Dear colleague,

The three-electron Hylleraas master integral reduces to dilogarithms, and I take you to that form in five problems, then apply it in two more. The nucleus sits at the origin, electron $i$ is at $\mathbf r_i$, and $r_{ij}=|\mathbf r_i-\mathbf r_j|$. Lengths are in bohr and exponents in inverse bohr, so every symbol is a pure number. For real, positive exponents $w_1,w_2,w_3$ the integral is

$$f=\int\frac{d^3r_1}{4\pi}\int\frac{d^3r_2}{4\pi}\int\frac{d^3r_3}{4\pi}\;\frac{e^{-w_1r_1-w_2r_2-w_3r_3}}{r_1r_2r_3\,r_{12}r_{23}r_{31}}.\tag{1}$$

My convention for the dilogarithm, for real $z\le1$, is

$$\mathrm{Li}_2(z)=-\int_0^z\frac{\ln(1-u)}{u}\,du .$$

For $|z|\le1$ it equals $\sum_{n\ge1}z^n/n^2$, with $\mathrm{Li}_2(1)=\pi^2/6$ and $\mathrm{Li}_2(-1)=-\pi^2/12$. You will also need its odd part, Legendre's chi function,

$$\chi(z)=\sum_{n=0}^\infty\frac{z^{2n+1}}{(2n+1)^2}=\frac{\mathrm{Li}_2(z)-\mathrm{Li}_2(-z)}{2},\qquad |z|\le1.\tag{2}$$

It follows that $\chi(1)=\pi^2/8$ and, for $|z|<1$, that $\chi'(z)=\operatorname{artanh}(z)/z$.

## Problem 1. The angles

Let $\mu_{ij}$ be the cosine of the angle between $\mathbf r_i$ and $\mathbf r_j$, and let angle brackets denote the average over the three directions, each with measure $d\Omega/4\pi$. Find the average of $P_l(\mu_{12})P_{l'}(\mu_{23})P_{l''}(\mu_{31})$, where $P_l$ is a Legendre polynomial.

**Solution.** The addition theorem for orthonormal spherical harmonics reads

$$P_l(\mu_{12})=\frac{4\pi}{2l+1}\sum_{m=-l}^{l}Y_{lm}(\hat{\mathbf r}_1)\,Y_{lm}^*(\hat{\mathbf r}_2).$$

Apply it to both factors that contain electron 2. Orthonormality then gives

$$\int\frac{d\Omega_2}{4\pi}\,P_l(\mu_{12})P_{l'}(\mu_{23})=\frac{\delta_{ll'}}{2l+1}\,P_l(\mu_{31}).$$

The remaining average is $\tfrac12\int_{-1}^1P_lP_{l''}\,d\mu=\delta_{ll''}/(2l+1)$. Hence

$$\big\langle P_l(\mu_{12})P_{l'}(\mu_{23})P_{l''}(\mu_{31})\big\rangle=\frac{\delta_{ll'}\,\delta_{ll''}}{(2l+1)^2}.\tag{3}$$

## Problem 2. The sum over partial waves

Reduce (1) to an integral over the three radii, and show that it is finite.

**Solution.** Expand each interelectronic factor by Laplace's formula,

$$\frac1{r_{ij}}=\sum_{l=0}^\infty\frac{r_<^{\,l}}{r_>^{\,l+1}}\,P_l(\mu_{ij}),$$

where $r_<$ and $r_>$ are the smaller and the larger of $r_i$ and $r_j$. Since $|P_l|\le1$, each series converges absolutely and uniformly in the angles when the radii differ, so you may average term by term. Configurations with equal radii have measure zero. By (3), the triple sum collapses to a single sum over a common index $l$, which I call the partial wave.

The volume elements supply $r_1^2r_2^2r_3^2$, and the denominator of (1) reduces this to $r_1r_2r_3$. For the ordering $r_1<r_2<r_3$, the powers of the radii in partial wave $l$ combine to

$$r_1r_2r_3\cdot\frac{r_1^l}{r_2^{l+1}}\cdot\frac{r_2^l}{r_3^{l+1}}\cdot\frac{r_1^l}{r_3^{l+1}}=\left(\frac{r_1}{r_3}\right)^{2l+1}.$$

The middle radius has cancelled. With the weight $1/(2l+1)^2$ from (3), the sum over $l$ is the series (2). Relabelling the electrons covers the other orderings, and therefore

$$f=\int_0^\infty\!\!\int_0^\infty\!\!\int_0^\infty e^{-w_1r_1-w_2r_2-w_3r_3}\,\chi\!\left(\frac{r_{\min}}{r_{\max}}\right)dr_1\,dr_2\,dr_3,\tag{4}$$

with $r_{\min}$ and $r_{\max}$ the least and greatest of the three radii. Because $0\le\chi\le\pi^2/8$ on $[0,1]$, you have $0<f\le\pi^2/(8w_1w_2w_3)$. All terms are nonnegative, so Tonelli's theorem permits the radial integrals and the sum over $l$ in any order.

## Problem 3. One remaining integration

Write (4) as a single integral over $t=r_{\min}/r_{\max}$, using the ratios

$$x_1=\frac{w_1}{w_2+w_3},\qquad x_2=\frac{w_2}{w_3+w_1},\qquad x_3=\frac{w_3}{w_1+w_2}.$$

**Solution.** Split the domain into its six orderings. In one of them, let $a$, $b$ and $c$ be the exponents of the innermost, middle and outermost electron. Write their radii as $t\rho$, $s\rho$ and $\rho$, with $0<t<s<1$. The Jacobian is $\rho^2$, and the integral over the scale is

$$\int_0^\infty\rho^2e^{-\rho(at+bs+c)}\,d\rho=\frac{2}{(at+bs+c)^3}.$$

The factor $\chi(t)$ does not contain $s$, so the next integral is elementary:

$$\int_t^1\frac{2\,ds}{(at+bs+c)^3}=\frac1b\left[\frac1{\big((a+b)t+c\big)^2}-\frac1{(at+b+c)^2}\right].$$

Now add the six orderings, collecting equal denominators. The first term has the denominator $((w_1+w_2)t+w_3)^2$ in the two orderings with electron 3 outermost. The second has the denominator $(w_3t+w_1+w_2)^2$ in the two with electron 3 innermost. In each pair $b$ takes the values $w_1$ and $w_2$, so these four terms sum to

$$\left(\frac1{w_1}+\frac1{w_2}\right)\left[\frac1{\big((w_1+w_2)t+w_3\big)^2}-\frac1{(w_3t+w_1+w_2)^2}\right]=\frac{\kappa(x_3,t)}{w_1w_2w_3},$$

where

$$\kappa(x,t)=\frac{x}{(t+x)^2}-\frac{x}{(1+xt)^2}.$$

The other eight terms follow by cyclic permutation. Thus

$$f=\int_0^1\chi(t)\,g(t)\,dt,\qquad g(t)=\frac1{w_1w_2w_3}\sum_{i=1}^3\kappa(x_i,t).\tag{5}$$

## Problem 4. The last integral

For $x>0$, evaluate $K(x)=\int_0^1\chi(t)\,\kappa(x,t)\,dt$ in terms of $y=(1-x)/(1+x)$.

**Solution.** An antiderivative of $\kappa$ with respect to $t$ is

$$\frac1{1+xt}-\frac{x}{t+x}=\frac{(1-x^2)\,t}{(1+xt)(t+x)},$$

which vanishes at $t=0$ and equals $y$ at $t=1$. Integrate by parts. The factor $t$ cancels the denominator of $\chi'(t)$, leaving

$$K(x)=\frac{\pi^2}{8}\,y-\int_0^1\frac{(1-x^2)\operatorname{artanh}t}{(1+xt)(t+x)}\,dt.$$

Substitute $t=(1-u)/(1+u)$, which maps the unit interval onto itself. Then $\operatorname{artanh}t=-\tfrac12\ln u$ and $|dt|=2\,du/(1+u)^2$, while

$$t+x=\frac{(1+x)(1-yu)}{1+u},\qquad 1+xt=\frac{(1+x)(1+yu)}{1+u}.$$

Since $|y|<1$, you can expand the resulting denominator as a geometric series and use $\int_0^1u^{2n}\ln u\,du=-1/(2n+1)^2$. The integral becomes

$$-y\int_0^1\frac{\ln u\,du}{1-y^2u^2}=\sum_{n=0}^\infty\frac{y^{2n+1}}{(2n+1)^2}=\chi(y).$$

The result is

$$K(x)=\frac{\pi^2}{8}\,y-\chi(y).\tag{6}$$

## Problem 5. The closed form

Assemble $f$ and express it through the function

$$L(x)=\ln x\,\ln(1+x)+\mathrm{Li}_2(-x)+\mathrm{Li}_2(1-x),\qquad x>0.$$

**Solution.** With $W=w_1+w_2+w_3$, the value of $y$ belonging to $x_i$ is $y_i=1-2w_i/W$. These three numbers add up to 1, so (5) and (6) give

$$f=\frac1{w_1w_2w_3}\left[\frac{\pi^2}{8}-\chi(y_1)-\chi(y_2)-\chi(y_3)\right].\tag{7}$$

To connect $\chi$ with $L$, compare derivatives. Both dilogarithms in $L$ have arguments below 1, so $L$ is real and smooth, and

$$L'(x)=\frac{\ln(1+x)}{x}+\frac{\ln x}{1+x}-\frac{\ln(1+x)}{x}+\frac{\ln x}{1-x}=\frac{2\ln x}{1-x^2}.$$

From $\operatorname{artanh}y=-\tfrac12\ln x$ and $dy/dx=-2/(1+x)^2$ you find

$$\frac{d}{dx}\chi(y)=\frac{\ln x}{1-x^2}=\frac12L'(x),$$

with the value at $x=1$ understood as a limit. Hence $\chi(y)-L(x)/2$ is constant. At $x=1$ we have $\chi(0)=0$ and $L(1)=\mathrm{Li}_2(-1)=-\pi^2/12$, which fixes the constant:

$$\chi(y)=\frac12L(x)+\frac{\pi^2}{24}.$$

The three constants $\pi^2/24$ cancel the $\pi^2/8$ in (7). For all real, positive exponents, therefore,

$$\boxed{\,f=-\frac{L(x_1)+L(x_2)+L(x_3)}{2\,w_1w_2w_3}\,}\tag{8}$$

## Problem 6. Unit exponents

Evaluate $f$ for $w_1=w_2=w_3=1$, and check the value with a series whose error you can bound.

**Solution.** Each $x_i$ equals $1/2$, so (8) becomes

$$f=-\frac32L\!\left(\tfrac12\right)=\frac32\left[\ln2\,\ln\tfrac32-\mathrm{Li}_2\!\left(-\tfrac12\right)-\mathrm{Li}_2\!\left(\tfrac12\right)\right].$$

| Quantity | Value |
|---|---|
| $\ln\tfrac12\,\ln\tfrac32$ | -0.28104700 |
| $\mathrm{Li}_2(-\tfrac12)$ | -0.44841421 |
| $\mathrm{Li}_2(\tfrac12)$ | 0.58224053 |
| Their sum, $L(\tfrac12)$ | -0.14722068 |
| $f$ | 0.22083102 |

The density $e^{-r}/(4\pi r)$ integrates to 1 over space. You can therefore read this $f$ as the mean of $1/(r_{12}r_{23}r_{31})$ for three independent electrons, each distributed with that density.

For the check, put $y_i=1/3$ in (7):

$$f=\frac{\pi^2}{8}-\sum_{n=0}^\infty\frac{1}{9^n(2n+1)^2}.\tag{9}$$

Keeping $N$ terms of the sum overestimates $f$. In each omitted term $(2n+1)^2\ge(2N+1)^2$, so a geometric series bounds the excess by $1/[8\cdot9^{N-1}(2N+1)^2]$. Five terms give 0.22083117. The excess is 1.52 × 10⁻⁷, within the bound of 1.57 × 10⁻⁷.

## Problem 7. Truncating the partial waves

At the same unit exponents, keep the $N$ partial waves $l=0,\dots,N-1$ and call their sum $S_N$. Find how the remainder $R_N=f-S_N$ falls for large $N$, and compare with the closed form.

**Solution.** The steps of Problem 3 hold for each term of $\chi$ separately. Partial wave $l$ therefore contributes

$$f_l=\frac1{(2l+1)^2}\int_0^1t^{2l+1}g(t)\,dt.$$

At unit exponents, (5) gives

$$g(t)=\frac6{(2t+1)^2}-\frac6{(t+2)^2}=(1-t)\,h(t),\qquad h(t)=\frac{18(1+t)}{(2t+1)^2(t+2)^2}.$$

Since $g>0$ for $0\le t<1$, every $f_l$ is positive and $S_N$ rises to $f$ from below. Direct integration gives the first term, $f_0=1+6\ln2-\tfrac92\ln3$.

The product $w_1w_2w_3f$ from (8) is plotted against $w_3$ at $w_1=w_2=1$, together with the same product when you keep only one or two partial waves. Both truncations lie below the closed form, and $l=0$ alone supplies most of it over the whole range. The product peaks at the unit exponents of this problem, where $f=0.2208$, against $S_1=0.2151$ and $S_2=0.2198$.

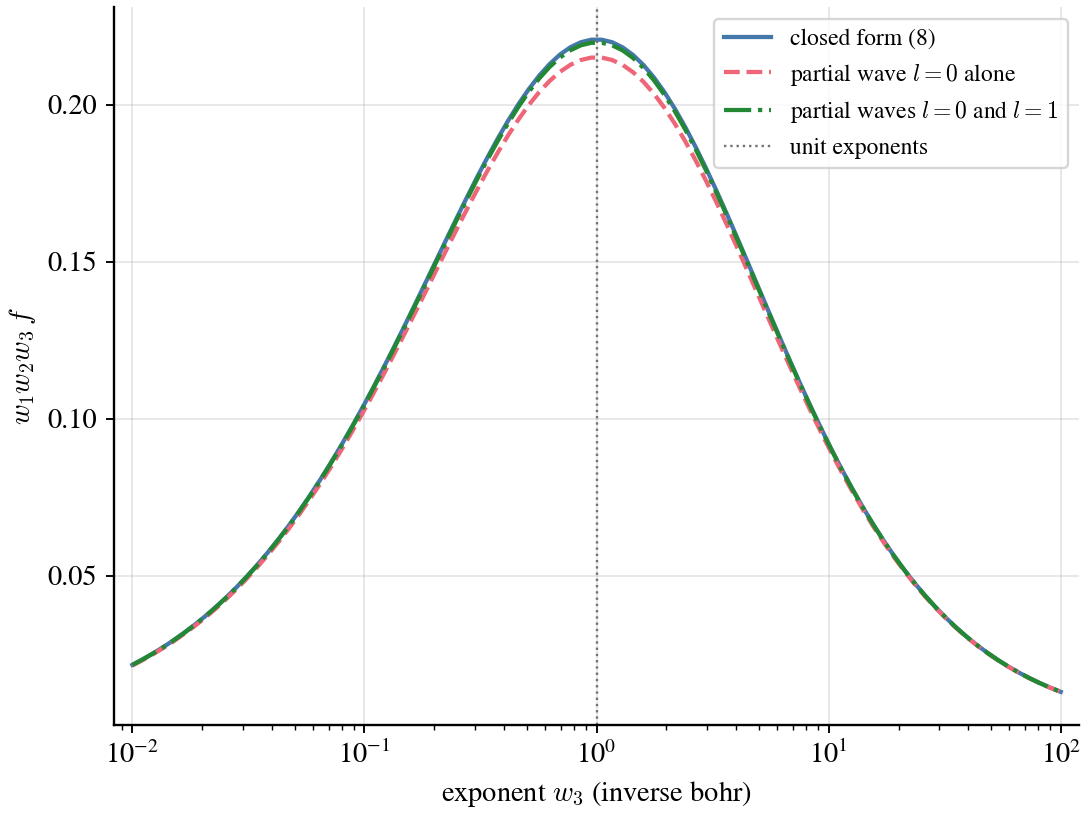

For large $l$, consider the weight $(2l+2)(2l+3)\,t^{2l+1}(1-t)$. Its integral over $[0,1]$ is 1, and its integral over $[0,1-\delta]$ tends to zero for any fixed $0<\delta<1$. The weighted mean of the continuous function $h$ thus tends to $h(1)=4/9$. With $\sim$ meaning that the ratio tends to 1,

$$f_l\sim\frac{4/9}{(2l+1)^2(2l+2)(2l+3)}\sim\frac1{36\,l^4}.$$

Comparing the sum over $l\ge N$ with the integral of $l^{-4}$ yields

$$R_N\sim\frac1{108\,N^3}.\tag{10}$$

In the table, $S_N$ comes from quadrature of the $f_l$, and $R_N$ from subtracting it from (8).

| $N$ | $S_N$ | $R_N$ | $108N^3R_N$ |
|---|---|---|---|
| 1 | 0.21512778 | 0.00570 | 0.616 |
| 2 | 0.21984457 | 9.86 × 10⁻⁴ | 0.852 |
| 3 | 0.22051347 | 3.18 × 10⁻⁴ | 0.926 |
| 5 | 0.22075906 | 7.20 × 10⁻⁵ | 0.971 |
| 10 | 0.22082182 | 9.19 × 10⁻⁶ | 0.993 |
| 20 | 0.22082986 | 1.16 × 10⁻⁶ | 0.998 |

If you extrapolate by adding the tail (10) to $S_5$, you obtain 0.22083314, and the error drops from a deficit of 7.20 × 10⁻⁵ to an excess of 2.12 × 10⁻⁶. Five terms of (9) come closer than either this extrapolation or the sum of twenty partial waves to the value that (8) gives you at unit exponents, $f=$ 0.22083102.